# Noise-selected locking and running in a moving standing wave

## The equation of motion

**Lecturer:** Two counter-propagating light beams whose frequencies differ by $\Delta\nu$ form a standing wave that moves. Call its spatial period $a$, its wavenumber $q=2\pi/a$ and its speed $u=a\,\Delta\nu>0$. We want the mean velocity of a nanoparticle levitated in this wave.

My first premise is the model. The particle has mass $M$ and moves classically along the beam axis $z$ in the potential $U_0[1-\cos q(z-ut)]$. A gas at rest in the laboratory, at temperature $T_g$, exerts a linear drag with damping rate $\gamma$ and a Gaussian white noise $\xi$ of zero mean, whose strength is fixed by the fluctuation-dissipation theorem. No other force acts:

$$M\ddot z=-U_0q\sin q(z-ut)-M\gamma\dot z+\xi(t),\qquad \langle\xi(t)\xi(t')\rangle=2M\gamma k_BT_g\,\delta(t-t').$$

**Student:** That potential depends on time, and I see no constant force. How can there be a stationary state, or a mobility?

**Lecturer:** Use the phase by which the particle lags behind the wave, $x=q(ut-z)$, and its rate $v=\dot x=q(u-\dot z)$. Then $\dot z=u-v/q$ and $\ddot z=-\dot v/q$. Multiplying the equation of motion by $-q/M$ gives

$$\dot v=-d\sin x-\gamma v+F+\Gamma(t),\qquad \langle\Gamma(t)\Gamma(t')\rangle=2\gamma T\,\delta(t-t'),\tag{1}$$

where $\Gamma=-q\xi/M$ and

$$d=\frac{q^2U_0}{M},\qquad T=\frac{q^2k_BT_g}{M},\qquad F=\gamma w,\qquad w=qu=2\pi\,\Delta\nu.\tag{2}$$

In the frame of the wave the potential stands still and the gas streams past. The drag of that stream is the constant force $F$. The quantities $d$, $T$ and $F$ have the dimension of a squared frequency, and $\sqrt d$ is the angular frequency of small oscillations in a well.

I call the particle *locked* when it stays in one well and travels with the wave, and *running* when it slips from well to well. I define the mobility as $\mu=\langle v\rangle/F$, so that $\gamma\mu=\langle v\rangle/w$. The mean velocity in the laboratory is then

$$\langle\dot z\rangle=u\,(1-\gamma\mu).\tag{3}$$

## The undamped orbits

**Lecturer:** Equation (1) is periodic in $x$, so I take $x$ modulo $2\pi$, which makes phase space a cylinder. Without drag, drive and noise the motion conserves

$$E=\tfrac12v^2+d(1-\cos x)=\tfrac12v^2+2d\sin^2(x/2).\tag{4}$$

The separatrix $E=2d$ divides the orbits into three families, which I label by $\sigma$. For $E<2d$ the particle oscillates in the well, and $\sigma=0$. For $E>2d$ it circles the cylinder, either with $v>0$, where $\sigma=+1$, or with $v<0$, where $\sigma=-1$. Integrating over one period in the direction of the motion, define

$$I(E)=\oint v\,\mathrm dx,\qquad \tau(E)=\oint\frac{\mathrm dx}{v},\qquad \oint\mathrm dx=2\pi\sigma.\tag{5}$$

The action $I$ and the period $\tau$ are positive, because $\mathrm dx$ has the sign of $v$. At fixed $x$ we have $\partial v/\partial E=1/v$, and $v$ vanishes at any turning point, so $\mathrm dI/\mathrm dE=\tau$.

On both running families $I=\int_0^{2\pi}|v|\,\mathrm dx$. With $s=2d/E$, equation (4) gives $|v|=2\sqrt{d/s}\,\sqrt{1-s\sin^2(x/2)}$. The substitution $x=2\varphi$ then yields

$$I=8\sqrt{d/s}\;\mathbf E(s),\qquad \tau=2\sqrt{s/d}\;\mathbf K(s),\tag{6}$$

where $\mathbf E(s)$ and $\mathbf K(s)$ are the complete elliptic integrals of $(1-s\sin^2\varphi)^{1/2}$ and $(1-s\sin^2\varphi)^{-1/2}$ over $0\le\varphi\le\pi/2$. Since $\mathbf E(1)=1$, the running action starts at $8\sqrt d$ on the separatrix. It increases steadily with $E$ and behaves as $2\pi\sqrt{2E}$ at large $E$.

## The stationary density at low friction

**Lecturer:** The Fokker-Planck equation belonging to (1) is the Kramers equation for the density $W(x,v)$. Its stationary form is

$$v\,\partial_xW-d\sin x\,\partial_vW=\gamma\,\partial_vS,\qquad S=(v-w)W+T\,\partial_vW.\tag{7}$$

My second premise is that the particle has reached this stationary state, with $W$ positive, smooth, normalised on the cylinder and rapidly decreasing at large $|v|$.

**Student:** Then why not write down the Boltzmann factor of the tilted potential, $\exp[-(E-Fx)/T]$? It makes both sides of (7) equal to $FvW/T$.

**Lecturer:** It solves the differential equation, but it grows by the factor $e^{2\pi F/T}$ in each period, so it is not a function on the cylinder. We need a periodic solution.

My third premise specifies the limit in which we look for it. I let $\gamma\to0$ at fixed $d$, $w$ and $T$. I assume that $W$ and its derivatives converge, away from the separatrix, to those of a normalised density $\bar W$, and that averages converge with them. The limit $T\to0$ is taken afterwards.

As $\gamma\to0$ the right side of (7) disappears. The left side is the rate of change of $W$ along an undamped orbit. Hence $\bar W$ is constant on each orbit, and on each family it is a function $\bar W_\sigma(E)$ of the energy.

**Student:** But any function of the energy passes that test. You have thrown away the drag, the drive and the noise, and with them everything that could decide which function it is.

**Lecturer:** They come back through a condition that holds at every $\gamma>0$. Equation (7) says that the probability current with components

$$j_x=vW,\qquad j_v=-d\sin x\,W-\gamma S$$

has no divergence. Take a region bounded by one undamped orbit. For an oscillation this is the interior of the orbit. For a running orbit it is the part of the cylinder between that orbit and $v=+\infty$ or $v=-\infty$, according to the sign of $\sigma$. No current escapes at infinity, so the net flux through the orbit is zero.

The part $(v,-d\sin x)\,W$ of the current is tangent to the orbit and carries nothing across it. The remainder, $-\gamma S$, points along the $v$ axis, so its flux through an element of the orbit is proportional to $\mathrm dx$. Dividing by $\gamma$ leaves

$$\oint\left[(v-w)W+T\,\partial_vW\right]\mathrm dx=0.\tag{8}$$

Now take the limit. On the orbit $\bar W_\sigma$ is constant, and $\partial_v\bar W_\sigma=v\,\bar W_\sigma'$, where the prime means $\mathrm d/\mathrm dE$. With (5), equation (8) becomes

$$I\,\bigl(\bar W_\sigma+T\,\bar W_\sigma'\bigr)-2\pi\sigma w\,\bar W_\sigma=0.$$

Write $\bar W_\sigma=Z^{-1}e^{-\Phi_\sigma(E)/T}$, with a normalising constant $Z$. Then $T\bar W_\sigma'=-\Phi_\sigma'\bar W_\sigma$, and

$$\Phi_\sigma'(E)=1-\frac{2\pi\sigma w}{I(E)}=1-\frac{2\pi\sigma F}{\gamma I(E)}.\tag{9}$$

Inside the well $\Phi_0'=1$, because a constant force does no work over a closed oscillation. Above the well the slope is lowered for motion along the force and raised for motion against it.

## Joining the three families

**Student:** Those are three first-order equations with three integration constants, and normalisation fixes one. The other two set the weight of running against locking, which is the whole question. You cannot just declare the density continuous at the separatrix: the period diverges there, and you excluded that curve from your premise of convergence.

**Lecturer:** Continuity follows from (7). Multiply that equation by $\ln W$ and integrate over the cylinder. The left side becomes the integral of $(v\,\partial_x-d\sin x\,\partial_v)(W\ln W-W)$. Its first term vanishes by periodicity in $x$, and its second by the decay in $v$. On the right side, integrate by parts and divide by $-\gamma$:

$$0=\iint(v-w)\,\partial_vW\,\mathrm dx\,\mathrm dv+T\iint\frac{(\partial_vW)^2}{W}\,\mathrm dx\,\mathrm dv.$$

A further integration by parts shows that the first integral is $-1$. Since $(\partial_vW)^2/W=4(\partial_v\sqrt W)^2$, we obtain

$$\iint\bigl(\partial_v\sqrt W\bigr)^2\,\mathrm dx\,\mathrm dv=\frac1{4T}\tag{10}$$

for every $\gamma>0$.

**Student:** A finite integral still allows a steep layer. Why can't the layer sharpen into a step as $\gamma$ goes to zero?

**Lecturer:** Because the right side of (10) does not grow as $\gamma$ falls. The upper half of the separatrix is $v_s(x)=2\sqrt d\,|\cos(x/2)|$. At fixed $x$, write the change of $\sqrt W$ between $v_s-\epsilon$ and $v_s+\epsilon$ as the integral of $\partial_v\sqrt W$. By the Cauchy-Schwarz inequality its square is at most $2\epsilon\int(\partial_v\sqrt W)^2\,\mathrm dv$. Integrating over $x$ and using (10) gives

$$\int_0^{2\pi}\left[\sqrt{W(x,v_s+\epsilon)}-\sqrt{W(x,v_s-\epsilon)}\right]^2\mathrm dx\le\frac{\epsilon}{2T}.$$

This bound contains no $\gamma$, so it holds for $\bar W$ too. The slopes (9) are bounded near $E=2d$, so each $\bar W_\sigma$ has a limit there. As $\epsilon\to0$ the left side tends to

$$2\pi\left[\sqrt{\bar W_+(2d)}-\sqrt{\bar W_0(2d)}\right]^2,$$

while the right side tends to zero. The two limits are therefore equal. The same argument at $v=-v_s$ joins the family $\sigma=-1$ to the well.

Choose $\Phi_0=0$ at the bottom of the well. All three functions then equal $2d$ on the separatrix, and integrating (9) gives

$$\Phi_0=E,\qquad \Phi_\pm=E\mp w\,G(E),\qquad G(E)=2\pi\int_{2d}^{E}\frac{\mathrm dE'}{I(E')}.\tag{11}$$

**Student:** Is $e^{-\Phi/T}$ now the distribution of the energy?

**Lecturer:** It is the density per unit area of phase space, up to the factor $1/Z$. At fixed $x$ we have $\mathrm dv=\mathrm dE/|v|$, so the shell between $E$ and $E+\mathrm dE$ has area $\tau\,\mathrm dE$. The probability per unit energy on a family is therefore $\tau e^{-\Phi_\sigma/T}/Z$. The divergence of $\tau$ at the separatrix is integrable, because $\tau=\mathrm dI/\mathrm dE$ and $I$ is finite there. At large energy $G$ grows as $\sqrt{2E}$, so the term $E$ in (11) makes the integrals converge. Thus $Z=Z_0+Z_++Z_-$, with

$$Z_0=\int_0^{2d}\tau\,e^{-E/T}\,\mathrm dE,\qquad Z_\pm=\int_{2d}^\infty\tau\,e^{-\Phi_\pm/T}\,\mathrm dE.\tag{12}$$

For the well we can instead integrate first over $|v|<v_s(x)$, which gives

$$Z_0=\sqrt{2\pi T}\int_{-\pi}^{\pi}e^{-(2d/T)\sin^2(x/2)}\,\operatorname{erf}\!\left(\sqrt{2d/T}\,\cos\frac x2\right)\mathrm dx.$$

The mean of $v$ on an orbit is $2\pi\sigma/\tau$. The period cancels against the area of the shell, so $\langle v\rangle$ is $2\pi/Z$ times the integral of $e^{-\Phi_+/T}-e^{-\Phi_-/T}$ over $E>2d$. Inserting (11),

$$\gamma\mu=\frac{4\pi}{w}\;\frac{\int_{2d}^\infty e^{-E/T}\sinh(wG/T)\,\mathrm dE}{Z_0+2\int_{2d}^\infty\tau\,e^{-E/T}\cosh(wG/T)\,\mathrm dE}.\tag{13}$$

This is the low-friction mobility at any $T>0$.

## Two minima

**Student:** I would have found the transition without any noise. The particle can run as soon as the drive makes up for the friction. Why isn't that the threshold?

**Lecturer:** Let us compute that force. Without noise, (1) gives $\dot E=-\gamma v^2+Fv$. To first order in $\gamma$ at fixed $w$, the change of energy in one period is

$$\Delta E=-\gamma I+2\pi\sigma F=-\gamma I\,\Phi_\sigma'.\tag{14}$$

So the noiseless motion goes downhill in $\Phi$, and the minima of $\Phi$ are its stable states. One minimum is the bottom of the well, where $\Phi_0=0$. The function $\Phi_-$ increases throughout and offers no other. The slope of $\Phi_+$ vanishes at an energy $E_r$ given by $I(E_r)=2\pi w$. Since $I$ increases from $8\sqrt d$, such an energy exists above the separatrix, and is unique, when $w$ exceeds

$$w_1=\frac4\pi\sqrt d,\qquad\text{that is, when}\quad F>F_1=\frac4\pi\,\gamma\sqrt d.\tag{15}$$

It is a minimum, because differentiating (9) gives $\Phi_+''(E_r)=2\pi w\,\tau_r/I_r^2=\tau_r/I_r>0$. The index $r$ denotes values at $E_r$.

Your argument therefore gives the force at which running becomes possible. It does not remove the locked state. The tilted potential keeps its wells as long as $F<d$, and $F=\gamma w$ satisfies this in our limit. Above $F_1$ there are two stable states, and without noise the initial condition chooses between them.

**Student:** Then with weak noise the locked state must win. Its energy is zero, and the running state lies above $2d$.

**Lecturer:** The exponent contains $\Phi$, and on the running family the drive lowers $\Phi$ below $E$. The value at the running minimum is

$$\Phi_r(w)=E_r-w\,G(E_r),\qquad \frac{\mathrm d\Phi_r}{\mathrm dw}=-G(E_r).\tag{16}$$

The shift of $E_r$ with $w$ contributes nothing to this derivative, because $\Phi_+'(E_r)=0$. At $w=w_1$ the minimum sits on the separatrix, so $\Phi_r=2d$. As $w$ increases, $E_r$ increases, and $G(E_r)$ is positive and increasing. Hence $\Phi_r$ falls ever more steeply and passes through zero at a single value $w_2>w_1$.

At $w_2$ the locked and running minima are equal. Equivalently, the barrier $2d-\Phi_r$ from the running minimum up to the separatrix equals the barrier $2d$ from the bottom of the well.

## The critical force

**Student:** That condition involves both $w$ and $d$, through an integral of an elliptic integral. Why should it give a simple law?

**Lecturer:** Because $d$ scales out. Write $E_2$ for $E_r$ at $w_2$, and put $s_2=2d/E_2$. The conditions $I(E_2)=2\pi w_2$ and $\Phi_r=0$ read

$$w_2=\frac4\pi\sqrt{\frac d{s_2}}\;\mathbf E(s_2),\qquad \frac{2d}{s_2}=w_2\,G(E_2).$$

In $G$ substitute $E'=2d/s$, so that $\mathrm dE'=-2d\,\mathrm ds/s^2$, and use (6):

$$G(E_2)=\frac{\pi\sqrt d}{2}\int_{s_2}^1\frac{\mathrm ds}{s^{3/2}\,\mathbf E(s)}.$$

The product $w_2G(E_2)$ is then $2d\,\mathbf E(s_2)/\sqrt{s_2}$ times this last integral. Dividing the second condition by $2d/s_2$ leaves an equation without parameters:

$$\sqrt{s_2}\;\mathbf E(s_2)\int_{s_2}^1\frac{\mathrm ds}{s^{3/2}\,\mathbf E(s)}=1.\tag{17}$$

Its root is $s_2$ = 0.3003, so $E_2/d$ = 6.659. The critical force is

$$\boxed{F_2=c_2\,\gamma\sqrt d,\qquad c_2=\frac{4\,\mathbf E(s_2)}{\pi\sqrt{s_2}}}\tag{18}$$

with $c_2$ = 3.358. This is the Risken-Vollmer threshold. It is 2.64 times the force $F_1$ at which running first becomes possible.

## The jump of the mobility

**Student:** Equal heights are not equal probabilities. The two peaks have different shapes, and you have ignored their widths.

**Lecturer:** We get the widths by applying Laplace's method to (12). The sign $\simeq$ will mean that the ratio of the two sides tends to one as $T\to0$.

The integral $Z_0$ is dominated by its end point $E=0$, where $\tau=2\pi/\sqrt d$. For $w>w_1$ the integral $Z_+$ is dominated by a Gaussian peak at $E_r$, of variance $T/\Phi_+''=TI_r/\tau_r$. Therefore

$$Z_0\simeq\frac{2\pi T}{\sqrt d},\qquad Z_+\simeq\sqrt{2\pi T\,I_r\tau_r}\;e^{-\Phi_r/T}.$$

Since $\Phi_-\ge E\ge2d$, the ratio $Z_-/Z_0$ vanishes exponentially as $T\to0$. The ratio of running to locked probability is

$$\frac{Z_+}{Z_0}\simeq\sqrt{\frac{2\pi d}{\kappa T}}\;e^{-\Phi_r/T},\qquad \kappa=\frac{4\pi^2}{I_r\tau_r}=\frac{\pi^2}{4\,\mathbf K(s_r)\,\mathbf E(s_r)},\tag{19}$$

where $s_r=2d/E_r$. The widths supply a power of $T$, which cannot outweigh the exponential at any fixed $\Phi_r\ne0$.

The number $\kappa$ is also the value of $\gamma\mu$ in the running state. The mean of $v$ on that orbit is $2\pi/\tau_r$, and dividing by $w=I_r/2\pi$ gives $\kappa$. The Cauchy-Schwarz inequality gives $(2\pi)^2<\int|v|\,\mathrm dx\int\mathrm dx/|v|$, strictly because $|v|$ varies along the orbit. Hence $0<\kappa<1$.

For $w<w_2$, including $w\le w_1$, both $\Phi_+$ and $\Phi_-$ have a positive lower bound. The numerator of (13) is then exponentially small compared with $Z_0$. For $w>w_2$ we have $\Phi_r<0$, and the running peak takes all the probability. Thus

$$\lim_{T\to0}\,\lim_{\gamma\to0}\,\gamma\mu=\begin{cases}0,&F<F_2,\\ \kappa,&F>F_2,\end{cases}\tag{20}$$

with the limits taken at fixed $F/\gamma$. At the threshold $\gamma\mu$ jumps from zero to $\kappa_2$ = 0.9960, the value of $\kappa$ at $s_r=s_2$.

**Student:** You have sent the noise to zero and still claim that it selects the state. At $T=0$ you told me that the initial condition decides.

**Lecturer:** The stationary state was taken first, at $T>0$. There the noise connects the two states, and their probabilities are fixed by (19) whatever the initial condition. The function $\Phi$ contains no $T$, so the place where its minima are equal survives as $T\to0$. Setting $T=0$ in (1) from the start is a different problem, which has two stable states for $F_1<F<d$ at low friction.

The order of the other two limits is a premise as well. Taking $\gamma\to0$ first makes the energy change per period, equation (14), vanish in comparison with $T$. Equation (20) is a statement about that order.

**Student:** At a finite temperature (13) is a smooth function of $w$. What is left of the jump?

**Lecturer:** A step whose position and width we can compute. From (16) and $\Phi_r(w_2)=0$, the slope of $\Phi_r$ at the threshold is $-G(E_2)=-E_2/w_2$. To first order, then, $\Phi_r=-(E_2/w_2)(w-w_2)$. Insert this in (19), evaluate the prefactor at $w_2$, and use $\gamma\mu\simeq\kappa Z_+/(Z_0+Z_+)$:

$$\gamma\mu\simeq\frac{\kappa_2}{1+e^{-(w-w_{1/2})/\delta w}},\qquad \delta w=\frac{w_2T}{E_2},\qquad w_{1/2}=w_2-\frac{\delta w}{2}\ln\frac{2\pi d}{\kappa_2T}.\tag{21}$$

Within the step, $w-w_2$ is of order $T\ln(d/T)$. The quadratic term that I dropped from $\Phi_r/T$ is therefore of order $(T/d)\ln^2(d/T)$, and it vanishes in the limit.

The width $\delta w$ is proportional to $T$. The midpoint $w_{1/2}$ lies below $w_2$, and that is the effect of the peak shapes you asked about: the running peak has an energy width proportional to $\sqrt T$, and the locked peak has one proportional to $T$.

## Back in the laboratory

**Lecturer:** By (2), $F/\gamma=qu$ and $\sqrt d=q\sqrt{U_0/M}$. The two forces (15) and (18) therefore correspond to the wave speeds

$$u_1=\frac4\pi\sqrt{\frac{U_0}{M}},\qquad u_2=c_2\sqrt{\frac{U_0}{M}}.$$

In terms of the oscillation frequency in a well, $f_0=\sqrt d/2\pi$, the critical frequency difference of the beams is $\Delta\nu_2=c_2f_0$. By (3) and (20), the wave carries the particle at its full speed for $u<u_2$. For $u>u_2$ the mean velocity is $(1-\kappa)u$.

**Student:** The damping rate has dropped out. How can the gas strip the particle from the wave at a speed that does not depend on how strongly the gas acts?

**Lecturer:** The drive $\gamma w$, the drag $\gamma v$ and the noise strength $\gamma T$ all come from the same gas and all carry the same factor $\gamma$. That factor multiplied $S$ as a whole, and it cancelled in the balance (8).

For numbers, take a model particle with an assumed mass of 10⁻¹⁸ kg, in a wave with an assumed period of 500 nm. The gas is at 300 K, and the assumed damping rate is 100 s$^{-1}$. Assume also $U_0/k_BT_g=d/T$ = 5, so that $U_0$ = 129 meV. The results belong to this model.

The velocity scale is $\sqrt{U_0/M}$ = 0.144 m/s, and $f_0$ = 288 kHz. Running becomes possible at $u_1$ = 0.183 m/s. The two minima are equal at $u_2$ = 0.483 m/s, which is a frequency difference of 966 kHz. In the limit (20) the mean velocity of the particle drops there from $u_2$ to 1.9 mm/s.

**Student:** Your particle has neither zero friction nor zero temperature. How large are the quantities that you sent to zero?

**Lecturer:** At $u_2$ the two terms of (14) on the running side of the separatrix are $8\gamma\sqrt d/T$ = 0.0022 and $2\pi F_2/T$ = 0.0058, in units of the thermal energy. The tilt is $F_2/d$ = 1.9 × 10⁻⁴. I evaluate the model in the limit $\gamma\to0$ and keep the temperature finite.

Equation (21) puts the midpoint of the step at $w_{1/2}/q$ = 0.458 m/s, with a width $\delta w/q$ = 0.0145 m/s. The table gives the fraction $\langle\dot z\rangle/u=1-\gamma\mu$ of the wave speed that the particle acquires. One column comes from numerical integration of (13), and the other from the low-temperature form (21).

| $u$ (m/s) | $\Delta\nu$ (kHz) | $\langle\dot z\rangle/u$ from (13) | $\langle\dot z\rangle/u$ from (21) |
|---|---|---|---|
| 0.40 | 800 | 0.961 | 0.982 |
| 0.44 | 880 | 0.743 | 0.778 |
| 0.48 | 960 | 0.190 | 0.185 |
| 0.52 | 1040 | 0.016 | 0.018 |

In the first row the wave moves at more than twice $u_1$, so a stable running state exists, yet the particle keeps more than nine tenths of the wave speed. In the third row the wave is still slower than $u_2$, and the fraction is already below one half, in accordance with the downward shift of the midpoint in (21). In the last row, above $u_2$, the particle acquires less than a tenth of the wave speed.

The fraction $\langle\dot z\rangle/u$ stays close to one well beyond $u_1$, where running becomes possible, and then falls in a rounded step whose midpoint lies below $u_2$. The curves show it against the wave speed for our model particle, with $U_0/k_BT_g$ = 5 and $\sqrt{U_0/M}$ = 0.144 m/s. The low-temperature form (21) follows the full result (13) closely, although it lies slightly too high where the fall begins.

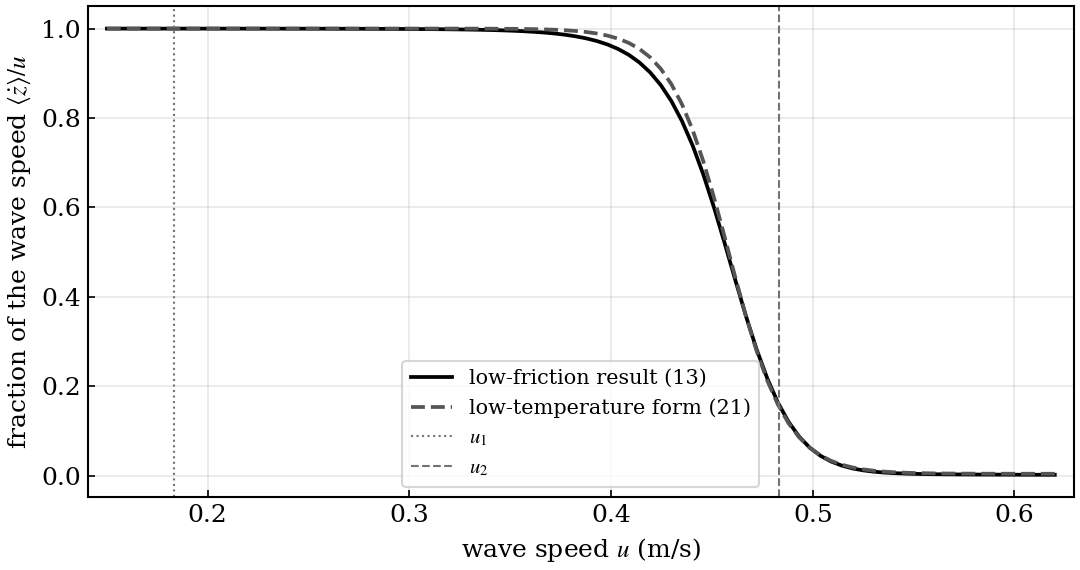

